# Under the mask edge: limits and scaling of the surface profile

**Student:** Far inside the window, phosphorus follows $\mathrm{erfc}(\text{depth}/2\sqrt{Dt})$. Why not use the same function sideways under the mask?

**Lecturer:** Because the mask fixes the flux, not the concentration. Let silicon fill $y>0$. The surface is open for $x<0$, with $C=C_s$, and masked for $x>0$, with $\partial C/\partial y=0$. Initially $C=0$. The diffusivity $D$ is constant, and $r=x$ is the distance under the mask. The bounded solution gives, at the masked surface,

$$\frac{C}{C_s}=F(\xi)=\frac1\pi\int_0^\infty\frac{\mathrm{erfc}[\xi(1+v)]}{(1+v)\sqrt v}\,dv,\qquad \xi=\frac{r}{2\sqrt{Dt}} .$$

**Student:** I want to see where that comes from.

**Lecturer:** Take the Laplace transform in time, with variable $s$, and set $q=\sqrt{s/D}$ and $u=s\bar C/C_s$. Then $\nabla^2u=q^2u$. Use parabolic coordinates $x=ab$, $y=(a^2-b^2)/2$ with $a\ge|b|$. The solution is

$$u=\tfrac12\left[e^{qy}\,\mathrm{erfc}(\sqrt q\,a)+e^{-qy}\,\mathrm{erfc}(\sqrt q\,b)\right].$$

In these coordinates $\nabla^2=(\partial_a^2+\partial_b^2)/(a^2+b^2)$, and differentiation confirms the equation. The open surface is $b=-a$, where $u=1$. The mask is $b=a$; there the symmetry under $a\leftrightarrow b$ makes the normal derivative vanish. With $r=a^2$, the masked surface has

$$u=\mathrm{erfc}\sqrt{qr}=\frac1\pi\int_0^\infty\frac{e^{-qr(1+v)}}{(1+v)\sqrt v}\,dv .$$

Both sides of the last equality are 1 at $r=0$ and have the same derivative in $qr$. Since $e^{-qr(1+v)}/s$ is the transform of $\mathrm{erfc}[r(1+v)/(2\sqrt{Dt})]$, inversion under the integral gives $F$.

## Dimensional analysis

**Student:** Could I have guessed the variable $\xi$ without solving anything?

**Lecturer:** Yes. The quantities are $C,C_s,r,D,t$. Count the number of atoms as a dimension beside length and time. Five quantities and three dimensions leave two groups, $C/C_s$ and $r/\sqrt{Dt}$.

**Student:** But a number of atoms is a pure number. Then $C_sr^3$ is a third group.

**Lecturer:** Linearity removes it. The equation and its conditions are linear, so multiplying $C_s$ by a factor multiplies $C$ by that factor, and $C/C_s$ cannot depend on $C_s$.

## Small distance, long time, large diffusivity

**Student:** Near the edge I would expand in $r$ and get a straight line.

**Lecturer:** Check the slope first. Differentiate $F$ and put $w=\xi v$:

$$-F'(\xi)=\frac{2}{\pi^{3/2}\sqrt\xi}\int_0^\infty\frac{e^{-(w+\xi)^2}}{\sqrt w}\,dw .$$

For small $\xi$, expand $e^{-(w+\xi)^2}=e^{-w^2}(1-2w\xi+\dots)$. The two integrals are $\Gamma(1/4)/2$ and $\Gamma(3/4)/2$. Integrating from $F(0)=1$,

$$F=1-A\xi^{1/2}+B\xi^{3/2}+O(\xi^{5/2}),\quad A=\frac{2\Gamma(1/4)}{\pi^{3/2}},\quad B=\frac{4\Gamma(3/4)}{3\pi^{3/2}} .$$

The profile starts as a square root, and its slope diverges at the edge. At fixed $r$, the deficit $1-F$ falls as $(Dt)^{-1/4}$ to leading order, so sixteen times the time halves it.

## Large distance, short time, small diffusivity

**Student:** And far under the mask it must become $\mathrm{erfc}\,\xi$ after all.

**Lecturer:** It keeps the Gaussian factor but not the prefactor. For large $\xi$, write $e^{-(w+\xi)^2}=e^{-\xi^2}e^{-2w\xi}(1-w^2+\dots)$. Then

$$-F'=\frac{\sqrt2}{\pi}\frac{e^{-\xi^2}}{\xi}\left[1-\frac{3}{16\xi^2}+O(\xi^{-4})\right].$$

Integration by parts from $\xi$ to infinity contributes a further $-1/\xi^2$:

$$F=\frac{e^{-\xi^2}}{\sqrt2\,\pi\,\xi^2}\left[1-\frac{19}{16\xi^2}+O(\xi^{-4})\right].$$

Since $\mathrm{erfc}\,\xi\simeq e^{-\xi^2}/(\sqrt\pi\,\xi)$, the ratio $F/\mathrm{erfc}\,\xi$ tends to $1/(\sqrt{2\pi}\,\xi)$, which goes to zero.

## The crossover

**Student:** Where does one regime hand over to the other?

**Lecturer:** Define the crossover $\xi_\times$ as the point where the two leading slope laws meet:

$$\sqrt{\xi_\times}\,e^{\xi_\times^2}=\frac{\sqrt{2\pi}}{\Gamma(1/4)},\qquad \xi_\times=0.366 .$$

The left side increases with $\xi_\times$, so there is one root. At fixed time the crossover lies at $r_\times=2\xi_\times\sqrt{Dt}$; at fixed distance, at $t_\times=r^2/(4D\xi_\times^2)$; and at fixed distance and time, at $D_\times=r^2/(4t\xi_\times^2)$.

**Student:** So either law is right at that point?

**Lecturer:** No. Each leading law drops a factor below one from the integrand, so both overestimate the slope. At $\xi_\times$ the true slope is 0.705 of their common value.

The meeting of the two leading slope laws at $\xi_\times$ is plotted here together with the full slope $-F'$, against $\xi$ on logarithmic axes. The full slope stays below both laws, close to the edge law at small $\xi$ and to the tail law at large $\xi$, and bends gradually from one to the other around the crossover.

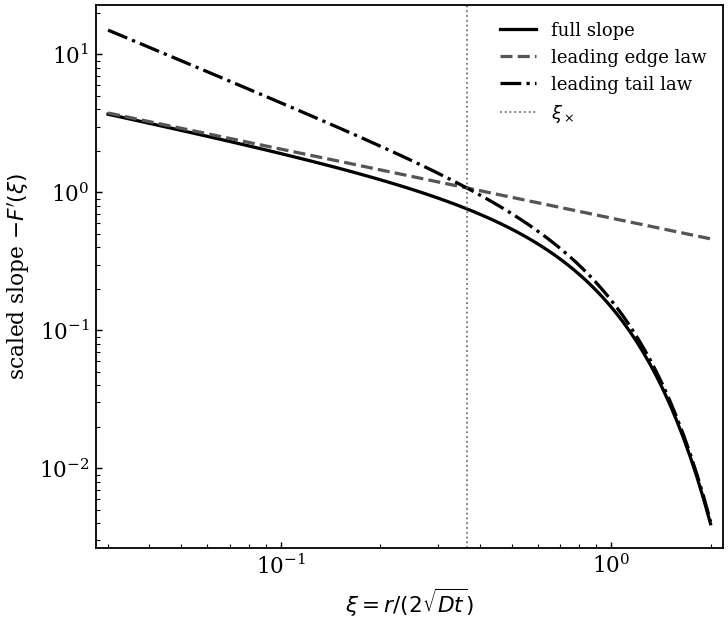

## Small and large source concentration

**Student:** If $C_s$ merely multiplies the profile, it has no regimes.

**Lecturer:** It has them once you ask for a junction. Add a uniform, immobile acceptor background $C_B$, and define the junction by $C=C_B$. Let $\xi_l$ be its scaled position along the masked surface and $\xi_v$ its scaled depth far inside the window:

$$F(\xi_l)=\mathrm{erfc}\,\xi_v=C_B/C_s .$$

For $C_s$ just above $C_B$, put $\delta=1-C_B/C_s$. Inverting the small-argument series,

$$\xi_l=\frac{\delta^2}{A^2}\left(1+\frac{2B}{A^3}\delta^2+\dots\right),\qquad \xi_v=\frac{\sqrt\pi\,\delta}{2}\left(1+\frac{\pi}{12}\delta^2+\dots\right).$$

Thus $\xi_l/\xi_v$ vanishes in proportion to $\delta$.

For $C_s\gg C_B$, put $\Lambda=\ln(C_s/C_B)$. The tail law gives $\xi_l^2=\Lambda-\ln\Lambda-\ln(\sqrt2\,\pi)+o(1)$. Equating the logarithms of the two tails gives

$$\frac{\xi_l}{\xi_v}=1-\frac{\ln(\sqrt{2\pi}\,\xi_v)}{2\xi_v^2}+o(\xi_v^{-2}) .$$

The lateral and vertical positions therefore approach equality on the scale $2\sqrt{Dt}$. The condition $\delta=1/2$, or $C_s=2C_B$, is a convenient dividing mark between the two limits.

## Numbers for phosphorus at 1100 °C

**Student:** Put in a furnace step.

**Lecturer:** Take 1800 s at 1100 °C. The model's assumed parameters are $D=1.5 \times 10^{-13}$ cm²/s, $C_s=10^{18}$ cm⁻³, $C_B=10^{15}$ cm⁻³ and an intrinsic carrier density of 10¹⁹ cm⁻³. Here $C_s$ lies below the intrinsic density, and the intrinsic-regime model takes $D$ as independent of $C$. The length scale is $2\sqrt{Dt}=329$ nm, and the crossover lies 120 nm under the mask.

The last column uses the two-term edge law for the first two rows and the two-term tail law for the others.

| $r$ (nm) | $\xi$ | $C/C_s$, integral | $C/C_s$, two-term law |
|---|---|---|---|
| 10 | 0.0304 | 0.774 | 0.774 |
| 100 | 0.304 | 0.336 | 0.331 |
| 600 | 1.83 | 0.00186 | 0.00155 |
| 1000 | 3.04 | 2.07 × 10⁻⁶ | 2.02 × 10⁻⁶ |

**Student:** And the junction?

**Lecturer:** It reaches 644 nm under the mask and 765 nm down in the window. Their ratio is 0.842; the large-$C_s$ formula gives 0.837.

**Student:** You have left temperature out.

**Lecturer:** Let $D\propto e^{-E/k_BT}$ with an assumed $E=3.7$ eV, and hold $C_s$ fixed. Then $\ln\xi$ contains $E/(2k_BT)$: cooling moves a fixed point towards the tail, and heating moves it towards the edge regime. At the process temperature, $2\sqrt{Dt}$ grows by 1.14 percent per kelvin, from $d\ln\sqrt D/dT=E/(2k_BT^2)$.

**Student:** So every concentration shifts by that percentage?

**Lecturer:** No. Near the edge, $d\ln(1-F)/d\ln D\to-1/4$. In the tail,

$$\frac{d\ln F}{d\ln D}=\xi^2+1+O(\xi^{-2}),$$

so the relative response to a change in diffusivity grows with the square of the distance.